CO Oxidation on a CO-Covered Metal: Rate Law, Orders and Apparent Activation Energy

Conventions. Rates r are turnovers per surface site and second. The coverages θ are fractions of the sites, and θ_v is the fraction of vacant sites, written * in reaction equations. Partial pressures are p_CO and p_O2. The gas is ideal and has the temperature T of the surface. All sites are alike, adsorbates are randomly distributed and do not interact, and CO₂ leaves at once without readsorbing. Rate constants of steps between neighbouring sites contain the number of neighbours. The adsorption enthalpy of CO is ΔH_CO = −Q with Q > 0. Steady state is assumed throughout.

Problem 1. Vacancies beneath a CO layer

CO adsorbs on one site, CO + * ⇌ CO*, with rate k_a p_CO θ_v forward and k_d θ_CO backward. Both rates are much larger than the rate at which reaction consumes CO. Oxygen species, each on one site, hold a fraction θ_ox of the surface. Find θ_v and θ_CO, and simplify them for θ_ox ≪ 1.

Solution. Since consumption is small beside adsorption and desorption, these two balance:

k_a p_CO θ_v = k_d θ_CO, so θ_CO = K_CO p_CO θ_v with K_CO = k_a/k_d.

Write x = K_CO p_CO. The sites add up to one, θ_v + θ_CO + θ_ox = 1, and therefore

θ_v = (1 − θ_ox)/(1 + x), θ_CO = x(1 − θ_ox)/(1 + x).

For θ_ox ≪ 1 these become

θ_v = 1/(1 + x), θ_CO = x/(1 + x).

The condition on oxygen is θ_ox ≪ 1. It is not required that θ_ox be small beside θ_v, because oxygen enters θ_v through the factor 1 − θ_ox.

Problem 2. How many vacancies does O₂ need?

Oxygen reacts by the steps

O₂ + * ⇌ O₂* (k₁ forward, k₋₁ backward)
O₂* + * → 2 O* (k₂)
O₂* + CO* → CO₂ + O* + * (k₃)
O* + CO* → CO₂ + 2 * (k₄)

(a) Find the rate r_O2 at which O₂ is irreversibly activated, by k₂ and k₃ together. (b) Show that r_CO2 = 2 r_O2. (c) Find the power m of θ_v in r_O2 on a CO-saturated surface.

Solution. (a) The balance of O₂* reads

k₁ p_O2 θ_v = θ_O2 (k₋₁ + k₂θ_v + k₃θ_CO).

Activation has the rate r_O2 = θ_O2 (k₂θ_v + k₃θ_CO), hence

r_O2 = k₁ p_O2 θ_v (k₂θ_v + k₃θ_CO)/(k₋₁ + k₂θ_v + k₃θ_CO).

(b) Atomic oxygen is formed twice per k₂ event and once per k₃ event, and it is removed by k₄:

k₄θ_Oθ_CO = 2k₂θ_O2θ_v + k₃θ_O2θ_CO.

CO₂ comes from the third and fourth steps, so

r_CO2 = k₃θ_O2θ_CO + k₄θ_Oθ_CO = 2θ_O2 (k₂θ_v + k₃θ_CO) = 2 r_O2.

Both atoms of each activated molecule leave as CO₂.

(c) On the saturated surface θ_CO → 1 and θ_v → 0. Two cases follow from the formula in (a).

Case 1, k₃ > 0. The terms k₂θ_v vanish beside k₃, and

r_O2 → k_O2 p_O2 θ_v with k_O2 = k₁k₃/(k₋₁ + k₃), so m = 1.

Case 2, k₃ = 0 and k₋₁ > 0. Now k₂θ_v is small beside k₋₁, and

r_O2 → k_O2 p_O2 θ_v² with k_O2 = k₁k₂/k₋₁, so m = 2.

The power m thus counts the vacancies consumed up to and including the irreversible step. If adsorbed O₂ can react with a neighbouring CO, one vacancy suffices. If it must dissociate into a second vacancy, two are needed.

Problem 3. The rate law and its orders

Take r_O2 = k_O2 p_O2 θ_v^m with constant m ≥ 1 and the coverages of Problem 1 for θ_ox ≪ 1. Write the rate law, its limit for x ≫ 1, and the reaction orders n_i = ∂ln r_CO2/∂ln p_i. Bound the relative error of the limiting law.

Solution. Insertion of θ_v into r_CO2 = 2 r_O2 gives

r_CO2 = 2 k_O2 p_O2/(1 + K_CO p_CO)^m.

For K_CO p_CO ≫ 1 this tends to

r_CO2 → 2 k_O2 p_O2 (K_CO p_CO)^(−m).

The orders of the full law are

n_O2 = 1,
n_CO = −m x/(1 + x) = −m θ_CO.

On the saturated surface they become +1 and −m. The negative order measures the blocking of sites: raising p_CO lowers θ_v in proportion to 1/p_CO, and the rate follows the m-th power of θ_v.

The ratio of the full law to the limiting law is [x/(1 + x)]^m = (1 − θ_v)^m. By Bernoulli's inequality, (1 − θ_v)^m ≥ 1 − mθ_v. The full rate therefore lies below the limiting one by a fraction of at most mθ_v.

Problem 4. The apparent activation energy

Define E_app = RT² ∂ln r_CO2/∂T at fixed partial pressures, and E_O2 = RT² d ln k_O2/dT. Find E_app for the full law of Problem 3 and for the saturated surface.

Solution. The van 't Hoff equation for adsorption from an ideal gas is RT² d ln K_CO/dT = ΔH_CO. Differentiation of ln r_CO2 = ln(2k_O2 p_O2) − m ln(1 + x) gives

E_app = E_O2 − m [x/(1 + x)] ΔH_CO = E_O2 + m θ_CO Q.

For θ_CO → 1,

E_app = E_O2 − m ΔH_CO = E_O2 + m Q.

Since ΔH_CO is negative, the term −mΔH_CO raises the apparent activation energy. Heating acts on the rate by two routes: it changes k_O2, which contributes E_O2, and it raises θ_v^m, which contributes mQ.

Problem 5. One vacancy: desorption energy and CO supply

Let m = 1, with O₂ adsorption irreversible (k₋₁ = 0), so that k_O2 = k₁. Both gases stick to a vacancy with temperature-independent probabilities S_CO and S_O2. The desorption constant is k_d = ν exp(−E_d/RT) with constant ν.

(a) Show that E_app equals E_d on the saturated surface. (b) Remove the premise of Problem 1 that consumption of CO is small beside its adsorption, and find the rate and the orders.

Solution. (a) The Hertz–Knudsen flux of a gas with molecular mass M_i is p_i/√(2πM_i k_B T). With N_s sites per area,

k_a = S_CO/[N_s √(2πM_CO k_B T)], k_O2 = S_O2/[N_s √(2πM_O2 k_B T)].

With K_CO = k_a/k_d the limiting law for m = 1 is

r_CO2 = 2 (k_O2/k_a) k_d p_O2/p_CO.

The ratio k_O2/k_a = (S_O2/S_CO) √(M_CO/M_O2) does not depend on T. The temperature dependence is that of k_d, hence E_app = E_d.

This agrees with Problem 4. There E_O2 = −RT/2, from the factor T^(−1/2) in k_O2. The same factor in k_a gives ΔH_CO = −RT/2 − E_d, so Q = E_d + RT/2. The sum E_O2 + Q is E_d. If S_O2 instead contains a factor exp(−ε/RT), then E_app = E_d + ε, which is close to E_d when ε ≪ E_d.

(b) In steady state, adsorption of CO balances desorption plus reaction:

k_a p_CO θ_v = k_d θ_CO + 2k_O2 p_O2 θ_v.

Define the supply ratio

σ = 2k_O2 p_O2/(k_a p_CO).

It is the fraction of adsorbing CO that ends as CO₂. The balance becomes θ_CO = x(1 − σ)θ_v. With θ_v + θ_CO = 1,

θ_v = 1/[1 + x(1 − σ)],
r_CO2 = 2k_O2 p_O2 θ_v = k_d σx/[1 + x(1 − σ)].

For x(1 − σ) ≫ 1 and σ < 1,

r_CO2 = k_d σ/(1 − σ).

Because σ is proportional to p_O2/p_CO, the orders are

n_O2 = 1/(1 − σ), n_CO = −1/(1 − σ).

They reduce to +1 and −1 for σ ≪ 1. The simple p_O2/p_CO law thus needs two conditions: a saturated surface, x ≫ 1, and an ample supply of CO, σ ≪ 1. The result E_app = E_d holds for every fixed σ < 1 on the saturated surface, since σ does not depend on T. For σ > 1 the balance would make θ_CO negative whenever θ_v > 0, so no steady state with vacant sites exists in this model.

Problem 6. Rh/Al₂O₃ before light-off: turnover rate

Model a supported rhodium catalyst by the one-vacancy mechanism of Problem 5. The sites are exposed Rh atoms, and the alumina is assumed inert. The gas contains p_CO = 1 kPa and p_O2 = 1 kPa at T = 420 K. The kinetic parameters are assumed: N_s = 1.5 × 10¹⁵ cm⁻², S_CO = 0.8, S_O2 = 0.02, ν = 10¹⁴ s⁻¹ and E_d = 125 kJ/mol. Direct dissociation is left out (k₂ = 0), and k₃ = k₄ = k_s = 1000 s⁻¹ is assumed independent of temperature. The molecular masses are 28.01 amu for CO and 31.998 amu for O₂.

Find the turnover rate, check the premises, and state the orders and E_app. To what temperature must the catalyst be heated to keep its turnover rate when p_CO is doubled?

Solution. The desorption constant is k_d = 0.0285 s⁻¹. The adsorption constant gives k_a p_CO = 1.30 × 10⁶ s⁻¹, so that x = K_CO p_CO = 4.55 × 10⁷. The supply ratio is

σ = 2 (S_O2/S_CO) √(M_CO/M_O2) p_O2/p_CO = 0.0468.

The rate on the saturated surface is

r_CO2 = k_d σ/(1 − σ) = 0.00140 s⁻¹.

Next come the premises. Each of the species O₂* and O* is removed at the rate r_O2 = r_CO2/2 by reaction with CO*, so each has the coverage r_CO2/(2k_sθ_CO). Together,

θ_ox = r_CO2/(k_sθ_CO).

With r_CO2 = k_dσxθ_v and θ_CO = x(1 − σ)θ_v this becomes

θ_ox = k_dσ/[k_s(1 − σ)] = 1.40 × 10⁻⁶.

The vacant fraction is θ_v = (1 − θ_ox)/[1 + x(1 − σ)] = 2.30 × 10⁻⁸. Both are far below one, so the surface is saturated with CO. More sites hold oxygen than are vacant, yet the rate law stands, as Problem 1 showed.

The orders are n_O2 = 1.05 and n_CO = −1.05, close to +1 and −1. The apparent activation energy is E_app = E_d = 125 kJ/mol. In the terms of Problem 4 it is the sum of E_O2 = −1.75 kJ/mol and Q = 126.7 kJ/mol.

Doubling p_CO halves σ. The rate at fixed temperature then changes by the factor

[(σ/2)/(1 − σ/2)]/[σ/(1 − σ)] = (1 − σ)/(2 − σ) = 0.488.

To restore the rate, k_d must grow by the inverse factor, which gives the temperature T′:

1/T′ = 1/T − (R/E_d) ln[(2 − σ)/(1 − σ)], T′ = 428.6 K.

More CO in the feed thus demands a hotter catalyst for the same turnover rate.

Problem 7. From turnover rate to conversion

A bed holds 0.1 g of the model catalyst of Problem 6. Its Rh mass fraction of 0.01 and its exposed fraction of Rh atoms of 0.5 are assumed. The atomic mass of Rh is 102.91 amu. The feed has the composition of Problem 6, a total pressure of 100 kPa and a total molar flow of 7 × 10⁻⁵ mol/s. Treat the bed as an isothermal plug-flow reactor with constant pressure and constant total molar flow, without concentration gradients inside the support. Find the CO conversion X at 420 K and the bed temperature at which X = 1/2.

Solution. The amount of sites is the exposed amount of Rh, n_s = 4.86 × 10⁻⁶ mol. The CO feed is F_CO = 7.00 × 10⁻⁷ mol/s. Over a slice of the bed with dn sites the CO balance is F_CO dX = r_CO2 dn.

The inlet pressures of CO and O₂ are equal, and each CO consumes half an O₂. Hence p_CO falls as 1 − X and p_O2 as 1 − X/2. With σ₀ for the inlet value 0.0468,

σ(X) = σ₀ (1 − X/2)/(1 − X) = (σ₀/2)[1 + 1/(1 − X)].

This grows with X, so the turnover rate rises along the bed: consumption of the inhibitor outweighs consumption of O₂.

Insert r_CO2 = k_dσ/(1 − σ), separate the variables and integrate from the inlet:

∫₀^X (1/σ − 1) dX′ = k_d n_s/F_CO.

Since (1 − X)/(1 − X/2) = 2 − 1/(1 − X/2), the integral is elementary:

(1/σ₀)[2X + 2 ln(1 − X/2)] − X = k_d n_s/F_CO.

At 420 K the right side is 0.198, and the root is X = 0.972 %. The bed is still before light-off.

For X = 1/2 the equation gives the required desorption constant,

k_d = (F_CO/n_s){(1/σ₀)[1 + 2 ln(3/4)] − 1/2} = 1.24 s⁻¹.

The Arrhenius law then yields the temperature

T½ = E_d/[R ln(ν/k_d)] = 469.5 K.

At the exit of this bed σ = 3σ₀/2 = 0.0702, and the turnover rate is 1.54 times its inlet value at the same temperature. The premises are most strained at the exit, where p_CO is lowest and σ highest. There θ_v = 2.17 × 10⁻⁶ and θ_ox = 9.33 × 10⁻⁵, still far below one. The CO-inhibited law therefore describes the model bed up to half conversion: the surface remains covered with CO.

How does the conversion grow as the bed is heated, and how much of it is due to the rise of the turnover rate along the bed? The plot shows X against the bed temperature for inlet pressures of 1 kPa CO and 1 kPa O₂ and a total flow of 7 × 10⁻⁵ mol/s, together with the conversion that the inlet rate would give if it held throughout the bed. The two curves nearly coincide at low conversion and then separate: at T½ = 469.5 K, where X = 1/2, the inlet rate alone would give only 42.1 %.

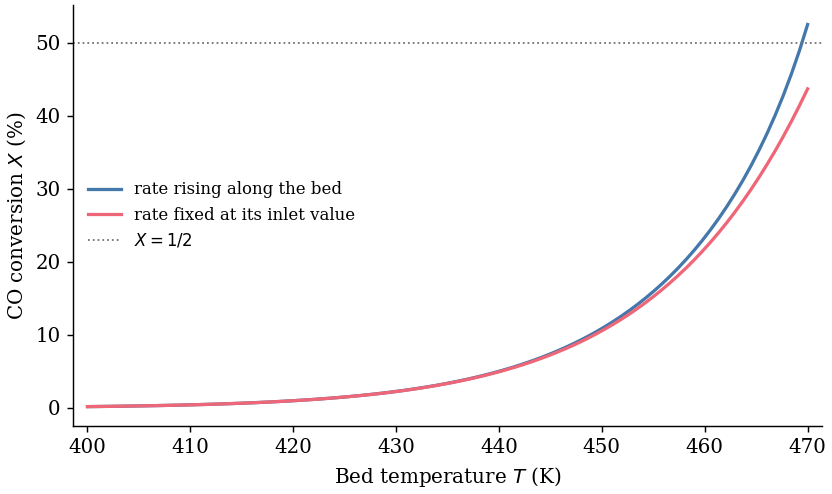

